# Tangent-path limits for taking equipment out of and into service

A tank holding flammable vapour can be opened to air without forming a flammable mixture if enough nitrogen is added first. The same holds in reverse when an air-filled tank is returned to service. This page derives the two limits that say how much nitrogen is enough:

$$
y_{\rm out}=\frac{\lambda}{\nu\,(1-\lambda/a)},\qquad
x_{\rm in}=\frac{\lambda}{1-\lambda/\nu}.
$$

The fuel fraction must be below $y_{\rm out}$ before air is admitted. The oxygen fraction must be below $x_{\rm in}$ before fuel is admitted.

## Symbols and premises

All fractions are mole fractions of the whole gas, written as numbers between 0 and 1.

| Symbol | Meaning |
|---|---|
| $x$ | oxygen fraction |
| $y$ | fuel fraction |
| $1-x-y$ | nitrogen fraction |
| $a$ | oxygen fraction of air, with nitrogen as the rest |
| $\lambda$ | limiting oxygen concentration (LOC), the lowest oxygen fraction in the flammable region |
| $\nu$ | moles of oxygen needed to burn one mole of fuel completely |
| $L,\;U$ | lower and upper flammability limits of the fuel in air |

A composition is a point $(x,y)$. Pure nitrogen is $(0,0)$, air is $(a,0)$ and pure fuel is $(0,1)$.

**Premise 1: gas.** The gas is ideal and contains fuel, oxygen and nitrogen. Nothing reacts during the operation, and oxygen and nitrogen neither dissolve in liquid fuel nor leave it.

**Premise 2: mixing.** The gas in the tank is well mixed. One stream of fixed composition is admitted at a time, and any gas that leaves has the composition of the tank gas.

**Premise 3: flammable region.** Temperature and pressure are fixed, so one flammable region applies throughout. It is modelled as a closed triangle with these corners:

- the nose $N=(\lambda,\;\lambda/\nu)$,
- the lower limit in air $P_L=(a(1-L),\;L)$,
- the upper limit in air $P_U=(a(1-U),\;U)$.

The last two points follow from the definition of a limit in air. A mixture with fuel fraction $L$ contains a fraction $1-L$ of air, and hence $a(1-L)$ of oxygen. The nose is placed on the stoichiometric line $x=\nu y$, which gives its fuel fraction $\lambda/\nu$.

**Premise 4: ordering.** The parameters satisfy

$$
\lambda>0,\qquad 0<L<U,\qquad \lambda\le a(1-U),\qquad \lambda<a\left(1-\frac{\lambda}{\nu}\right).
$$

The third condition makes $\lambda$ the lowest oxygen fraction among the corners, and therefore in the triangle. The fourth says that the nose contains less oxygen than a fuel–air mixture with the same fuel fraction. In other words, the nose contains added nitrogen.

### The oxygen demand $\nu$

For a fuel $\mathrm{C}_p\mathrm{H}_q\mathrm{O}_r$, complete combustion is

$$
\mathrm{C}_p\mathrm{H}_q\mathrm{O}_r+\nu\,\mathrm{O_2}\rightarrow p\,\mathrm{CO_2}+\frac q2\,\mathrm{H_2O}.
$$

Carbon and hydrogen are already balanced. The oxygen balance is $r+2\nu=2p+q/2$, so

$$
\nu=p+\frac q4-\frac r2 .
$$

## Step 1: admitting one stream gives a straight path

Let the tank contain an amount $n$ of gas. An amount $dm\ge 0$ of a stream enters while an amount $dq\ge 0$ of tank gas leaves. Write $z$ for the fraction of any one component in the tank and $s$ for its fraction in the stream. The balances for that component and for the total are

$$
d(nz)=s\,dm-z\,dq,\qquad dn=dm-dq .
$$

Expand the left side of the first balance and insert the second:

$$
n\,dz+z\,(dm-dq)=s\,dm-z\,dq .
$$

The terms in $dq$ cancel, leaving

$$
n\,dz=(s-z)\,dm .
$$

Define the number of gas changes by $d\tau=dm/n$, with $\tau=0$ at the start. Then $dz/d\tau=s-z$. With starting value $z_0$, the solution is

$$
z(\tau)=s+(z_0-s)e^{-\tau}.
$$

Now set $\theta=1-e^{-\tau}$, which runs from 0 towards 1:

$$
z=(1-\theta)z_0+\theta s,\qquad 0\le\theta<1 .
$$

The same $\theta$ applies to every component. The composition therefore moves along the straight segment from the starting point towards the stream's point.

The amount $n$ was allowed to vary. The result therefore also covers a tank in which rising liquid pushes gas out while fuel evaporates into the remaining gas. In that case the evaporating fuel is the admitted stream.

## Step 2: the out-of-service limit

The tank first contains fuel and nitrogen without oxygen, so the starting point is $(0,f)$ with $0\le f\le1$. Admitting air moves the composition towards $(a,0)$:

$$
x=a\theta,\qquad y=f(1-\theta).
$$

Eliminating $\theta=x/a$ gives the path

$$
y=f\left(1-\frac xa\right).
$$

The path that passes through the nose has a starting fuel fraction $y_{\rm out}$ fixed by

$$
\frac{\lambda}{\nu}=y_{\rm out}\left(1-\frac{\lambda}{a}\right)
\quad\Longrightarrow\quad
y_{\rm out}=\frac{\lambda}{\nu(1-\lambda/a)} .
$$

Premise 4 places this value between 0 and 1. Dividing its fourth condition by $a$ and rearranging gives $\lambda/\nu<1-\lambda/a$. The right side is thus positive, and $y_{\rm out}<1$.

Passing through the nose does not by itself show that the line avoids the rest of the triangle. That needs a separate argument.

### Starting below the limit is sufficient

Define the linear function

$$
g(x,y)=y-y_{\rm out}\left(1-\frac xa\right).
$$

It vanishes on the line from air through the nose. At the three corners of the flammable triangle it has the values

$$
g(N)=0,\qquad g(P_L)=L(1-y_{\rm out})>0,\qquad g(P_U)=U(1-y_{\rm out})>0 .
$$

For the last two, $1-x/a$ equals $L$ and $U$ respectively. Every point of a triangle is a weighted mean of its corners, with non-negative weights that sum to 1. A linear function takes the corresponding weighted mean of its corner values. Hence $g\ge0$ throughout the flammable region.

Along the operating path,

$$
g=(f-y_{\rm out})(1-\theta).
$$

This is negative for $f<y_{\rm out}$ and $0\le\theta<1$. The path and the flammable region then have no common point.

### Starting at or above the limit is unsafe

Consider the ratio

$$
\phi(x,y)=\frac{y}{1-x/a}.
$$

Its denominator is positive at $N$ and at $P_L$, and hence on the edge between them. The ratio is therefore continuous on that edge. It equals $y_{\rm out}$ at $N$ and 1 at $P_L$, so it takes every value between these.

For any $f$ with $y_{\rm out}\le f\le1$, some point of the edge thus satisfies $y=f(1-x/a)$. Its oxygen fraction lies between 0 and $a$, so the operating path reaches it at $\theta=x/a<1$. The path enters or touches the flammable region.

The condition for the complete air-admission path is therefore $f<y_{\rm out}$, and it is both necessary and sufficient.

## Step 3: the in-service limit

The tank now contains oxygen and nitrogen without fuel. Its starting point is $(x_0,0)$ with $0\le x_0\le a$. Admitting pure fuel vapour moves the composition towards $(0,1)$:

$$
x=x_0(1-\theta),\qquad y=\theta .
$$

Eliminating $\theta$ gives

$$
x=x_0(1-y).
$$

The factor $1-y$ has a direct meaning: added fuel dilutes oxygen and nitrogen by the same factor.

The path through the nose has a starting oxygen fraction $x_{\rm in}$ fixed by

$$
\lambda=x_{\rm in}\left(1-\frac{\lambda}{\nu}\right)
\quad\Longrightarrow\quad
x_{\rm in}=\frac{\lambda}{1-\lambda/\nu}.
$$

The fourth condition of Premise 4 makes the denominator positive and gives $x_{\rm in}<a$.

### Starting below the limit is sufficient

Define

$$
k(x,y)=x-x_{\rm in}(1-y).
$$

Its corner values are

$$
k(N)=0,\qquad k(P_L)=(a-x_{\rm in})(1-L)>0,\qquad k(P_U)=(a-x_{\rm in})(1-U)>0 .
$$

The factors $1-L$ and $1-U$ are positive because $\lambda\le a(1-U)$, $\lambda>0$ and $L<U$. By the same weighted-mean argument, $k\ge0$ throughout the flammable region. On the operating path,

$$
k=(x_0-x_{\rm in})(1-\theta),
$$

which is negative for $x_0<x_{\rm in}$. The path therefore avoids the region.

This conclusion also holds if fuel admission stops early, as when liquid fuel evaporates until its vapour is saturated. A part of a safe path is safe.

### Starting at or above the limit is unsafe

The ratio $x/(1-y)$ is continuous on the edge from $N$ to $P_L$. It rises from $x_{\rm in}$ at one end to $a$ at the other and takes every value between. For each $x_0$ with $x_{\rm in}\le x_0\le a$, the line $x=x_0(1-y)$ thus meets this edge.

The meeting point has a fuel fraction between $\lambda/\nu$ and $L$. The operation reaches it if the final fuel fraction $y_{\rm e}$ satisfies

$$
y_{\rm e}\ge\max\left(L,\frac{\lambda}{\nu}\right).
$$

Under this condition, $x_0<x_{\rm in}$ is necessary as well as sufficient.

### Where an unsafe path crosses the region

Let $x_{\rm in}<x_0<a$, and define

$$
\delta=x_0\left(1-\frac{\lambda}{\nu}\right)-\lambda>0 .
$$

The function $x-x_0(1-y)$ equals $-\delta$ at the nose. At the air-limit corner with fuel fraction $J$, where $J=L$ or $J=U$, it equals $(a-x_0)(1-J)>0$. On the edge joining the nose to that corner, write a point as $(1-\sigma_J)N+\sigma_JP_J$. The function vanishes where

$$
-(1-\sigma_J)\delta+\sigma_J(a-x_0)(1-J)=0,
$$

which gives

$$
\sigma_J=\frac{\delta}{\delta+(a-x_0)(1-J)},\qquad
y_J=\frac{\lambda}{\nu}+\sigma_J\left(J-\frac{\lambda}{\nu}\right).
$$

The path lies in the flammable triangle between the fuel fractions $y_L$ and $y_U$.

## Step 4: reading the two limits

Taking reciprocals gives two compact forms:

$$
\frac1{x_{\rm in}}=\frac1\lambda-\frac1\nu,\qquad
\frac1{\nu y_{\rm out}}=\frac1\lambda-\frac1a .
$$

Each right side is smaller than $1/\lambda$. Hence

$$
x_{\rm in}>\lambda,\qquad y_{\rm out}>\frac{\lambda}{\nu}.
$$

Both starting limits are higher than the corresponding coordinate of the nose, because the admitted stream dilutes the component already present. In particular, purging the oxygen below $\lambda$ satisfies the in-service condition.

The formulas also show how an error in $\lambda$ propagates. Differentiating their logarithms at fixed $a$ and $\nu$ gives

$$
\frac{d\ln x_{\rm in}}{d\ln\lambda}=\frac1{1-\lambda/\nu},\qquad
\frac{d\ln y_{\rm out}}{d\ln\lambda}=\frac1{1-\lambda/a}.
$$

Both factors exceed 1, so a small relative error in $\lambda$ grows in each limit. When $a<\nu$, the out-of-service limit is the more sensitive of the two.

| Operation | Gas before admission | Stream admitted | Condition |
|---|---|---|---|
| Out of service | fuel and nitrogen | air | $y<y_{\rm out}$ |
| Into service | oxygen and nitrogen | fuel vapour | $x<x_{\rm in}$ |

## Numerical illustration: returning an acetone storage tank to service

A model acetone tank in a fab's solvent supply has been opened and is full of air. It contains no acetone. It will be purged with pure nitrogen and then filled with liquid acetone, whose vapour enters the gas space. The liquid brings in no dissolved air, and no air enters during filling.

**Inputs.** Acetone is $\mathrm{C_3H_6O}$, so

$$
\nu=3+\frac64-\frac12=4 .
$$

The other parameters of the model are assumed:

| Assumed quantity | Value |
|---|---|
| oxygen fraction of air, $a$ | 0.21 |
| limiting oxygen concentration, $\lambda$ | 0.12 |
| lower limit in air, $L$ | 0.025 |
| upper limit in air, $U$ | 0.13 |
| final acetone fraction in the gas space, $y_{\rm e}$ | 0.2 |

These values satisfy Premise 4. The nose has an acetone fraction $\lambda/\nu$ of 0.0300. The final acetone fraction exceeds both this value and $L$, so the in-service condition is necessary as well as sufficient here.

**The limit.** The formula $x_{\rm in}=\lambda/(1-\lambda/\nu)$ gives an oxygen fraction of 0.1237. The nitrogen purge must bring the tank below this value before acetone is admitted.

**A purge that stops too early.** Suppose the purge ends at an oxygen fraction of 0.15, which is above the limit. The crossing formulas give $y_L$ = 0.0285 and $y_U$ = 0.0628. While acetone evaporates, the well-mixed gas is flammable between these two acetone fractions.

The oxygen fraction $x_0$ at the end of the purge runs in the plot from the limit $x_{\rm in}$ to the value for air, and the curves give the crossings $y_L$ and $y_U$ for $a$ = 0.21, $\lambda$ = 0.12, $\nu=4$, $L$ = 0.025 and $U$ = 0.13. The flammable interval lies between the curves: it opens from a single point, the nose, at $x_{\rm in}$ and widens to the full range from $L$ to $U$ for a tank still full of air.

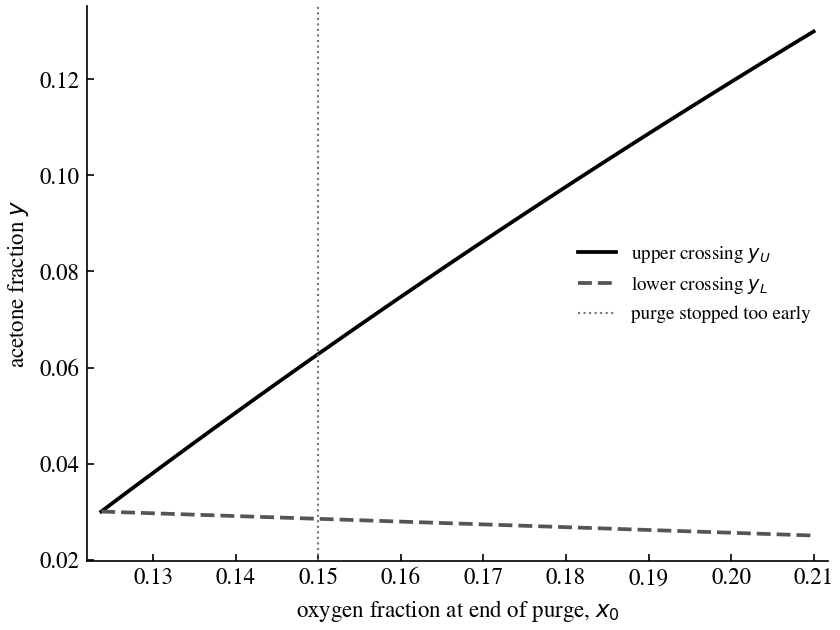

**A purge with a margin.** Let the target oxygen fraction be $x_{\rm t}$ = 0.08, which is below the limit. When the acetone fraction reaches that of the nose, the oxygen fraction is $x_{\rm t}(1-\lambda/\nu)$, or 0.0776. This is below the assumed $\lambda$. At the end of evaporation it has fallen to $x_{\rm t}(1-y_{\rm e})$, or 0.0640.

The margin can be expressed as a tolerance on $\lambda$. Setting $x_{\rm in}=x_{\rm t}$ and solving gives

$$
\lambda_{\min}=\frac{x_{\rm t}}{1+x_{\rm t}/\nu},
$$

which is 0.0784. With the other model parameters unchanged, the planned path stays safe for any $\lambda$ between this value and the assumed one, because $x_{\rm in}$ increases with $\lambda$.

**Nitrogen required.** For pure nitrogen, $s=0$ for oxygen, so Step 1 gives $x=ae^{-\tau}$. The empty tank is rigid and its gas stays at fixed temperature and pressure, so $n$ is constant. An admitted amount $n\tau$ then occupies $V\tau$ at tank conditions. For a gas volume $V$ of 20 m³, the target requires

$$
V_{\rm N_2}=V\ln\frac{a}{x_{\rm t}},
$$

or 19.3 m³ of nitrogen, measured at tank temperature and pressure. Reaching the limit $x_{\rm in}$ itself would take 10.6 m³, so the difference is the nitrogen spent on the margin.

For this model tank, the return to service is therefore: purge with 19.3 m³ of nitrogen, confirm an oxygen fraction no higher than 0.08, and then admit acetone.